# Margin comments on the conditional phase of an exchange pulse

**The line being annotated.** Two germanium hole pseudospins, in the isotropic-exchange approximation, have

$$H=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+E_1S_{1z}+E_2S_{2z}.$$

The dressed levels obey $E_{uu}+E_{dd}-E_{ud}-E_{du}=J$ for every Zeeman difference $\Delta=E_1-E_2$. For $\Delta\neq0$, an adiabatic exchange pulse with $\int J\,dt/\hbar=\pi$ is a CZ up to local z-phases.

*Conventions.* The spin operators are dimensionless, $J$ and $E_{1,2}$ are energies, and the first letter of a label belongs to spin 1. Take $\Delta>0$ unless it is set to zero. The level $E_{ud}$ is the one that joins the product state $ud$ as $J\to0$.

## Comment 1: why the gradient drops out

The parallel states have energies $\pm(E_1+E_2)/2$, whose sum is zero. The antiparallel states, in the order $ud$, $du$, form the block

$$H_a=\frac12\begin{pmatrix}\Delta-J & J\\ J& -\Delta-J\end{pmatrix},\qquad E_{ud,du}=-\frac J2\pm\frac{\Omega}{2},\qquad \Omega=\sqrt{J^2+\Delta^2}.$$

The gradient pushes the two levels apart symmetrically. Their sum is the trace, $-J$, and subtracting it gives $+J$.

The two antiparallel levels move apart as $\Delta$ grows, whereas their sum stays level at $-J$. The plot shows all three energies, divided by $h$, against $\Delta/h$ at a fixed exchange $J/h$ = 20 MHz.

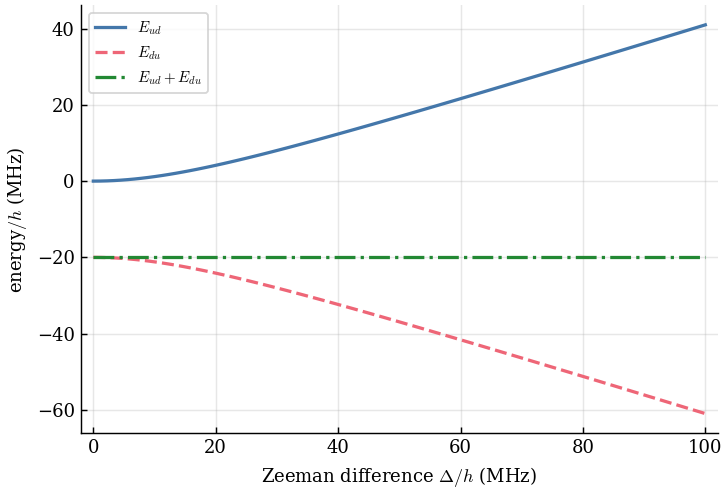

## Comment 2: from levels to a gate

During adiabatic following, state $k$ acquires the phase $\varphi_k=-\int E_k\,dt/\hbar$. There is no geometric phase: the eigenvectors can be chosen real, and they return to their starting vectors when $J$ returns to zero.

Four phases on the diagonal can be written as

$$\exp\left[i\left(a+b\,\sigma_{1z}+c\,\sigma_{2z}+\tfrac14\varphi_c\,\sigma_{1z}\sigma_{2z}\right)\right],\qquad \varphi_c=\varphi_{uu}+\varphi_{dd}-\varphi_{ud}-\varphi_{du}.$$

The terms $b$ and $c$ are local. Comment 1 gives $\varphi_c=-\Phi$ with $\Phi=\int J\,dt/\hbar$. A CZ has $\varphi_c=\pi$ modulo $2\pi$, so $\Phi=\pi$ suffices.

The gradient survives in the local part. Relative to free precession, exchange adds $-\ell$ to $\varphi_{ud}-\varphi_{du}$, where

$$\ell=\frac1\hbar\int(\Omega-\Delta)\,dt=\frac1\hbar\int\frac{J^2}{\Omega+\Delta}\,dt .$$

It adds nothing to $\varphi_{uu}-\varphi_{dd}$. The up-down phase of spin 1 therefore changes by $-\ell/2$ and that of spin 2 by $+\ell/2$.

## Comment 3: what "adiabatic" asks for

Take the pulse $J(t)=J_0\sin^2(\pi t/T)$ with $J_0/h$ = 20 MHz and an assumed $\Delta/h$ = 100 MHz. Its area is $J_0T/2$, so $\Phi=\pi$ requires $T=h/J_0$, which is 50 ns.

The mixing angle $\theta=\arctan(J/\Delta)$ turns at the rate $\dot\theta=\dot J\Delta/\Omega^2$. In the moving eigenbasis the coupling is $\hbar\dot\theta/2$, to be compared with the gap $\Omega$. Since $|\dot J|\le\pi J_0/T$ and $\Omega\ge\Delta$,

$$\frac{\hbar|\dot\theta|}{2\Omega}\le\frac{\pi\hbar J_0}{2T\Delta^2}=\frac{J_0^2}{4\Delta^2},$$

which is 0.0100 here. Adiabatic following is the premise of changes (a) to (d) below.

## Question: which changes does the gate notice?

Keep the pulse duration and shape from Comment 3. Change one thing at a time and predict the sign and size of the effect on $\Phi$ and on $\ell$:

- (a) $\Delta$ is doubled.
- (b) The whole exchange is raised by the fraction $x$ = 0.1.
- (c) Only the transverse exchange is raised by $x$.
- (d) Only the longitudinal exchange is lowered by $x$.
- (e) $\Delta$ is set to zero.

Changes (c) and (d) leave the isotropic approximation. They use

$$H_{ex}=J_\parallel S_{1z}S_{2z}+J_\perp(S_{1x}S_{2x}+S_{1y}S_{2y}),$$

with the same pulse shape for both couplings. A constant added to $H_{ex}$ cancels in the level combination.

### Prediction by reasoning

**(a)** The trace does not contain $\Delta$, so $\Phi$ stays put. In $\ell$, the denominator $\Omega+\Delta$ grows, but by less than a factor of two, because $\sqrt{J^2+4\Delta^2}<2\sqrt{J^2+\Delta^2}$. Hence $\ell$ falls, to somewhat more than half.

**(b)** $\Phi$ is linear in $J$, so it rises by the fraction $x$. In $\ell$, the numerator grows by $(1+x)^2$ and the denominator by a factor between 1 and $1+x$. Hence $\ell$ grows by a factor between $1+x$ and $(1+x)^2$.

**(c)** The transverse part flips $ud$ into $du$. It sits off the diagonal and cannot alter the trace, so $\Phi$ stays put. The splitting does respond, and $\ell$ changes as in (b).

**(d)** The longitudinal part shifts parallel states by $J_\parallel/4$ and antiparallel states by $-J_\parallel/4$. The level combination is therefore $J_\parallel$, and $\Phi$ falls by the fraction $x$. The antiparallel splitting is $\sqrt{J_\perp^2+\Delta^2}$, so $\ell$ stays put.

**(e)** The level combination is still $J$, but the gate changes character. The eigenstates are now the singlet and the triplet $T_0$ at any $J>0$. The input $ud$ is an equal-weight superposition of both, so it no longer follows a single level. Expect a transfer between $ud$ and $du$ in place of a conditional phase.

### Calculation

For (a) to (d), the integrals over the pulse give:

| Case | $\Phi$ (degrees) | $\ell$ (degrees) |
|---|---:|---:|
| Starting point | 180 | 13.4 |
| (a) $\Delta$ doubled | 180 | 6.74 |
| (b) all exchange raised | 198 | 16.2 |
| (c) transverse part raised | 180 | 16.2 |
| (d) longitudinal part lowered | 162 | 13.4 |

In (b), the conditional phase overshoots by 18 degrees. Shortening the pulse to $T/(1+x)$, or 45.5 ns, restores $\Phi=\pi$. In (d), it falls short by 18 degrees, and the pulse must be lengthened to $T/(1-x)$, or 55.6 ns. In (a) and (c), the duration can stay as it is; the local z-phases need a new correction.

For (e), the antiparallel block is $J(\sigma_x-1)/2$, which commutes with itself at different times. Its propagator is

$$U_a=e^{i\Phi/2}\left(\cos\frac\Phi2-i\sigma_x\sin\frac\Phi2\right)\;\longrightarrow\;\sigma_x\quad\text{at }\Phi=\pi .$$

The pulse that made a CZ now makes a SWAP, up to equal z-rotations of both spins from their common Zeeman energy.

## Comment 4: what remains without adiabaticity

For any pulse, Liouville's formula gives

$$\det U_a=\exp\left(-\frac i\hbar\int\operatorname{tr}H_a\,dt\right)=e^{i\Phi}.$$

Suppose the pulse, however fast, ends with $U_a$ diagonal. Then $\varphi_{ud}+\varphi_{du}=\Phi$ modulo $2\pi$, while $\varphi_{uu}+\varphi_{dd}=0$. The conditional phase is again $-\Phi$, for any gradient.

The area of $J$ thus fixes the conditional phase, and the absence of a final spin exchange makes that phase a gate. Case (e) meets the determinant condition, since $\det\sigma_x=-1=e^{i\pi}$, but fails the diagonal one. An area calibration alone therefore cannot distinguish a CZ from a SWAP; the populations of $ud$ and $du$ after the pulse can.